HENRY CONSTANT AND DISTRIBUTION COEFFICIENT NEAR THE SOLVENT CRITICAL POINT

THE STATEMENT

1. On the symbols. A solute 2 is dissolved in a solvent 1, as CO₂ in water, and is taken neither to react nor to ionize. Its mole fraction is x; where liquid and vapour coexist, x refers to the liquid and y to the vapour. V is the molar volume and ρ = 1/V the molar density. Fugacities are defined by μᵢ = μᵢ°(T) + RT ln(fᵢ/P°), where the smooth function μᵢ° is the chemical potential of the pure ideal gas at a standard pressure P°.

The pure solvent has chemical potential μ₀, molar entropy S and critical constants T_c, P_c and ρ_c = 1/V_c. On its saturation curve it has pressure P_σ(T), chemical potential μ_σ(T) and densities ρ_L and ρ_V. A prime denotes d/dT along this curve, and t = 1 − T/T_c.

2. On the order of the limits. The Henry constant is H = lim f₂/x and the distribution coefficient is K_D = lim y/x. In both, x → 0 is taken in two-phase equilibrium at fixed T < T_c, and t → 0 is taken afterwards. The fugacity f₁ that accompanies H is therefore that of the saturated pure solvent.

Put ζ = f₂/f₁, and let q be the dilute limit of a phase's solute mole fraction divided by ζ. Coexisting phases share f₁ and f₂, hence ζ, so

H/f₁ = 1/q_L,  K_D = q_V/q_L.  (1)

3. On what is held fixed. Let J(T,ρ) be (∂P/∂x) at fixed T and V, taken at x = 0. It measures the pressure change when solute molecules replace solvent molecules in a rigid vessel. The Krichevskii parameter is its critical value, A_Kr = J(T_c,ρ_c), taken to be finite and nonzero. The relations to be derived are

RT ln K_D ≈ 2A_Kr(ρ_L − ρ_c)/ρ_c²,  (2)

RT ln(H/f₁) − C ≈ A_Kr(ρ_L − ρ_c)/ρ_c²,  (3)

d ln H/dT ≈ [A_Kr/(RT_cρ_c²)] dρ_L/dT.  (4)

Here C is the limit of RT ln(H/f₁) at the critical point, and ≈ means that the ratio of the two sides tends to 1 as t → 0.

FIRST ROUTE: EXPANSION OF THE HELMHOLTZ ENERGY

4. On which function is expanded. The molar Helmholtz energy contains x ln x and has no Taylor series at x = 0. Separate the ideal-gas part, with x₁ = 1 − x and x₂ = x:

A = Σ xᵢ[μᵢ° + RT ln(xᵢρRT/P°) − RT] + Aʳ(T,ρ,x).

The premise of this route is that the residual part Aʳ is analytic near (T_c, ρ_c, 0), including the homogeneous states between ρ_V and ρ_L. For n = n₁ + n₂ moles, differentiation of nA with respect to nᵢ at fixed temperature and total volume gives

fᵢ = xᵢρRT exp(μᵢʳ/RT),
μ₁ʳ = Aʳ + ρ ∂Aʳ/∂ρ − x ∂Aʳ/∂x,
μ₂ʳ = μ₁ʳ + ∂Aʳ/∂x.  (5)

The factor ρRT and the term μ₁ʳ cancel in ζ = f₂/f₁. With Δ(T,ρ) denoting ∂Aʳ/∂x at x = 0, this leaves q = exp(−Δ/RT), and (1) becomes

RT ln(H/f₁) = Δ(T,ρ_L),
RT ln K_D = Δ(T,ρ_L) − Δ(T,ρ_V).  (6)

5. On how a pressure derivative enters. The pressure is P = ρRT + ρ² ∂Aʳ/∂ρ, and its first term does not depend on x. Differentiate with respect to x and exchange the order of the derivatives:

∂Δ/∂ρ = J/ρ².  (7)

Thus RT ln K_D is the integral of J/ρ² along the isotherm from ρ_V to ρ_L, and the density slope of Δ at the critical point is A_Kr/ρ_c².

6. On the symmetry of the two densities. At fixed T, dμ₀ = dP/ρ, so the first two density derivatives of μ₀ vanish at the critical point with those of P. With δ = ρ − ρ_c,

μ₀(T,ρ) − μ₀(T,ρ_c) = −c₁tδ + c₃δ³ + O(tδ², t²δ, δ⁴),  (8)

where c₁ > 0 and c₃ > 0 are assumed. Coexistence requires μ₀ = μ_σ at both densities, and equal pressures. Integration of dP = ρ dμ₀ by parts turns the second condition into ∫(μ₀ − μ_σ)dρ = 0 between ρ_V and ρ_L.

Put δ = t^(1/2)u and divide (8) by t^(3/2). The right side becomes −c₁u + c₃u³, with corrections in powers of t^(1/2). This cubic is odd, so its outer zeros u = ±(c₁/c₃)^(1/2) meet both conditions. They are distinct, and the slope there is 2c₁ ≠ 0, so the implicit function theorem continues them as power series in t^(1/2):

ρ_L − ρ_c = Bρ_c t^(1/2) + O(t),
ρ_V − ρ_c = −Bρ_c t^(1/2) + O(t),  (9)

with B = (c₁/c₃)^(1/2)/ρ_c. These series may be differentiated term by term.

7. On the missing temperature term and the factor 2. By (7), the Taylor expansion of Δ is

Δ(T,ρ) = C + A_Kr δ/ρ_c² + O(t, δ²),  (10)

with C = Δ(T_c,ρ_c). On saturation δ is of order t^(1/2), so the term linear in temperature is of the same order as δ², and both vanish faster than the term kept. Inserting ρ_L gives (3). Subtracting the vapour value gives A_Kr(ρ_L − ρ_V)/ρ_c² + O(t) for RT ln K_D. By (9), ρ_L − ρ_V = 2(ρ_L − ρ_c) + O(t), which gives (2). The factor 2 arises because K_D spans both branches of the coexistence curve, whereas H/f₁ belongs to the liquid branch.

8. On differentiating. An asymptotic relation need not survive differentiation, so start again from (6) and use (7):

d ln H/dT = d ln f₁/dT + ∂(Δ/RT)/∂T + [J/(RTρ_L²)] dρ_L/dT.

The partial derivative is taken at fixed density and is bounded by analyticity. By (5), ln f₁ is analytic in T and ρ. Its derivative along saturation is a bounded term plus (∂μ₀/∂ρ)(dρ_L/dT)/RT. Here ∂μ₀/∂ρ = O(t) by (8), and dρ_L/dT is of order t^(−1/2) by (9), so the product tends to zero. The last term of d ln H/dT grows as t^(−1/2) while the other two stay bounded, which proves (4).

SECOND ROUTE: DISPLACEMENT OF THE COEXISTENCE CURVE

9. On the choice of variables. T, P and ζ have the same values in coexisting phases, so take μ₁ as a function of these three. The Gibbs–Duhem equation for one mole of a phase is

dμ₁ = −S dT + V dP − x d(μ₂ − μ₁),

where S and V here belong to the mixture and reduce to the solvent's at x = 0. At fixed T, d(μ₂ − μ₁) = RT dζ/ζ. Hence

V = ∂μ₁/∂P,  RT x/ζ = −∂μ₁/∂ζ.  (11)

At ζ = 0, μ₁ is the equilibrium potential μ₀(T,P) of the solvent. This function has a kink along the vapour-pressure curve, with the liquid's derivatives on one side and the vapour's on the other. The kink ends at the critical point.

10. On what the solute does to the singularity. The premise of this route is that the solute displaces the kink and its end point without changing their nature:

μ₁(T,P,ζ) = μ₀(T − θζ, P − pζ) + wζ.  (12)

The coefficients θ, p and w are smooth functions of T, P and ζ, the same for both phases. No expansion of μ₀ about the critical point is made. Differentiate (12) at ζ = 0, using ∂μ₀/∂T = −S and ∂μ₀/∂P = V. Then (11) gives, in either phase,

RTq = pV − θS − w,  (13)

with θ, p and w now evaluated at ζ = 0.

11. On removing the entropy. Along saturation each phase obeys μ_σ′ = −S + VP_σ′; the difference of these two equations is the Clapeyron equation. Substituting S = VP_σ′ − μ_σ′ into (13) gives

RTq = DV + E,
D = p − θP_σ′,  E = θμ_σ′ − w.  (14)

D and E depend on temperature and are common to the two phases. At each temperature the points (V_L, q_L) and (V_V, q_V) thus lie on a straight line whose coefficients are fixed by the displacement and by the saturation curve.

12. On what is needed of the pure solvent. Assume, with B > 0 and 0 < β < 1,

ρ_L − ρ_c ≈ ρ_c − ρ_V ≈ Bρ_c t^β,
dρ_L/dT ≈ −βBρ_c t^(β−1)/T_c.  (15)

Assume also that P_σ″ and μ_σ″ are O(t^(−α)), with 0 ≤ α < 1 − β. Then D′ and E′ are O(t^(−α)). By integration, D and E have finite limits D_c and E_c, from which they differ by O(t^(1−α)). It follows from (14) that q_L and q_V tend to one value q_c, which is assumed positive.

13. On identifying the slope. By (12), the mixture is critical where the displaced arguments equal T_c and P_c. To first order in ζ its critical line is therefore

T = T_c + θζ,  P = P_c + pζ,  x = q_cζ,

and by (11) its molar volume differs from V_c by O(ζ).

Assume that the equation of state P(T,V,x) is differentiable at the solvent's critical point, and that the critical isochore has the slope of the vapour-pressure curve there, ∂P/∂T = P_σ′. Since ∂P/∂V = 0 at that point, the change of volume drops out of the chain rule along the critical line:

pζ = P_σ′θζ + A_Kr q_cζ.

Comparison with (14) gives

D_c = q_c A_Kr.  (16)

Equivalently, A_Kr = dP/dx − P_σ′ dT/dx, where the two derivatives with respect to x are the initial slopes of the critical line.

14. On taking the limit. Subtract the critical value from (14) and use (16):

q/q_c = 1 + A_Kr(V − V_c)/(RT_c) + O(t^(1−α)).

Take the logarithm and insert V − V_c = −(ρ − ρ_c)/ρ_c² + O(t^(2β)). For either phase,

RT ln q = RT_c ln q_c − A_Kr(ρ − ρ_c)/ρ_c² + O(t^(1−α), t^(2β)).  (17)

Both remainders vanish faster than t^β, because 1 − α > β and β > 0. By (1), the liquid's equation is (3), with C = −RT_c ln q_c. The vapour's equation minus the liquid's has the leading term A_Kr(ρ_L − ρ_V)/ρ_c², and (15) turns this into (2).

15. On the derivative in this route. Differentiate (14) along the liquid branch:

d(RTq_L)/dT = D dV_L/dT + D′V_L + E′.

The first term grows as t^(β−1). The other two are O(t^(−α)), so their ratio to the first tends to zero. With (16),

d ln q_L/dT ≈ (A_Kr/RT_c) dV_L/dT ≈ −[A_Kr/(RT_cρ_c²)] dρ_L/dT.

Now ln H = ln f₁ − ln q_L, and ln(f₁/P°) = (μ_σ − μ₁°)/RT has a bounded derivative because μ_σ′ is bounded. This proves (4).

WHAT EACH ROUTE ASSUMES

16. On the shared premises. Both routes take a nonreacting binary mixture in phase equilibrium, infinite dilution before the approach to T_c, and a finite, nonzero A_Kr. Both establish (2) to (4) as limits for t → 0.

17. On the first route. It assumes one analytic residual Helmholtz energy for liquid, vapour and the homogeneous states between them, with c₁ and c₃ positive. From this it derives the symmetry of the densities, the exponent β = 1/2, a finite C and remainders of order t in (2) and (3). Since β = 1/2 is a consequence of its premises, it does not cover a coexistence curve with another exponent.

18. On the second route. It uses equilibrium states and leaves β free. In exchange it assumes the displacement form (12), the symmetric law (15), the bound α < 1 − β, a positive q_c, and a differentiable equation of state whose critical isochore continues the vapour-pressure curve. It supplies no value of β or B. For β = 1/2 and α = 0, the remainder in (17) is O(t), as in (10). The coefficients in (2) and (3) contain neither β nor B, so written in terms of ρ_L − ρ_c these laws are the same for every admitted exponent.

19. On the sign of the divergence. By (2), A_Kr > 0 means K_D > 1 just below T_c: the solute prefers the vapour, which is the meaning of "volatile" here. Combining (4) with (9) or (15) gives

d ln H/dT ≈ −βB A_Kr t^(β−1)/(ρ_cRT_c²).  (18)

For a volatile solute this tends to −∞, and for A_Kr < 0 it tends to +∞. H itself tends to the finite value H_c = f₁ exp(C/RT_c), with f₁ taken at the critical point, and K_D tends to 1. The Henry constant of a volatile solute thus falls to H_c with a vertical tangent.

A MODEL OF CO₂ IN WATER ALONG SATURATION

20. On the parameters. Represent the pair by a van der Waals mixture:

Aʳ = −RT ln(1 − bρ) − aρ,
a = (1 − x)²a₁₁ + 2x(1 − x)a₁₂ + x²a₂₂,
b = (1 − x)b₁ + xb₂.

The assumed parameters are T_c = 650 K, P_c = 22 MPa, λ = b₂/b₁ = 1.4 and κ = a₁₂/a₁₁ = 0.6. All numbers below belong to this model and are not properties of real water or CO₂. The coefficient a₂₂ drops out at infinite dilution.

The solvent has ρ_c = 1/(3b₁), RT_c = 8a₁₁/(27b₁) and P_c = a₁₁/(27b₁²), so ρ_c = 8P_c/(3RT_c) = 1.09 × 10⁴ mol/m³. With r = ρ/ρ_c and τ = T/T_c, comments 4 and 5 give

P/P_c = 8rτ/(3 − r) − 3r²,
f₁/P_c = [8rτ/(3 − r)] exp[r/(3 − r) − 9r/(4τ)],
Δ/RT_c = (λ − 1)τr/(3 − r) + (9/4)(1 − κ)r.

From (7),

A_Kr = P_c[2(λ − 1) + 6(1 − κ)] = 70.4 MPa.

The solute's larger size (λ > 1) and its weaker attraction to the solvent (κ < 1) both make A_Kr positive. The critical values are C = 5.94 kJ/mol and H_c = 45.9 MPa. In (8), c₁ = 9RT_c/(4ρ_c) and c₃ = 9RT_c/(16ρ_c³), so B = 2.

21. On the approach to the limit. Equal P and equal f₁ in the two phases fix ρ_L and ρ_V, and (6) then gives K_D and H without expansion. Q₂, Q₃ and Q₄ are the left sides of (2), (3) and (4) divided by their right sides.

t | (ρ_L − ρ_c)/ρ_c | K_D | H in MPa | Q₂ | Q₃ | Q₄
0.1 | 0.657 | 5.254 | 91.6 | 0.947 | 1.060 | 0.848
0.01 | 0.203 | 1.623 | 57.8 | 0.981 | 1.017 | 0.889
0.001 | 0.0636 | 1.164 | 49.5 | 0.994 | 1.005 | 0.958
0.0001 | 0.0200 | 1.049 | 47.1 | 0.998 | 1.002 | 0.986

In the last row all three ratios lie within 2 percent of 1. There d ln H/dT is −0.183 K⁻¹, against −0.185 K⁻¹ from (18).

The unexpanded RT ln K_D and RT ln(H/f₁) − C are compared in the plot with the right sides of (2) and (3), as functions of t for λ = 1.4 and κ = 0.6. Both vanish as t^(1/2), with a vertical tangent at the critical point, and their ratio tends to the factor 2 of comment 7. Even at t = 0.1, the first lies only 5.3 percent below its limiting law and the second 6.0 percent above its own.

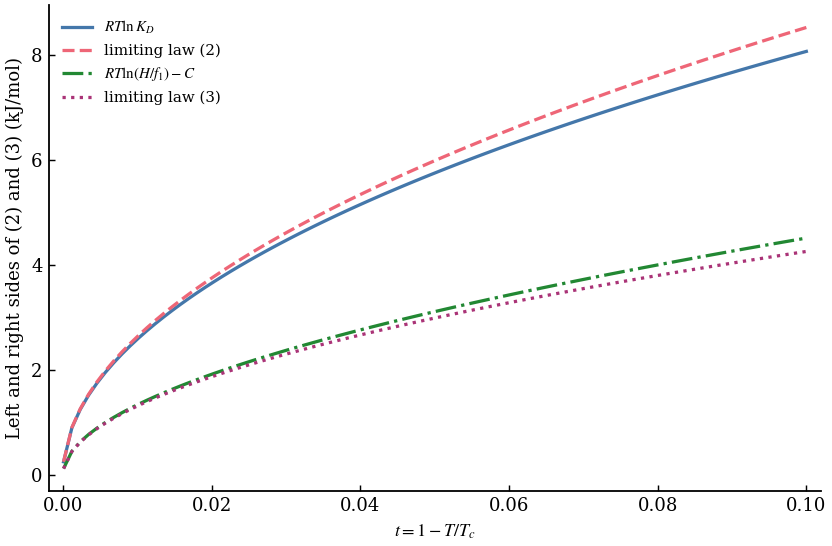

22. On the meeting of the two routes. By (14), D = RT(q_V − q_L)/(V_V − V_L). Evaluating this with the first route's q = exp(−Δ/RT) at the last row gives D/q_c = 70.37 MPa. The second route's result (16) requires the limit A_Kr = 70.40 MPa.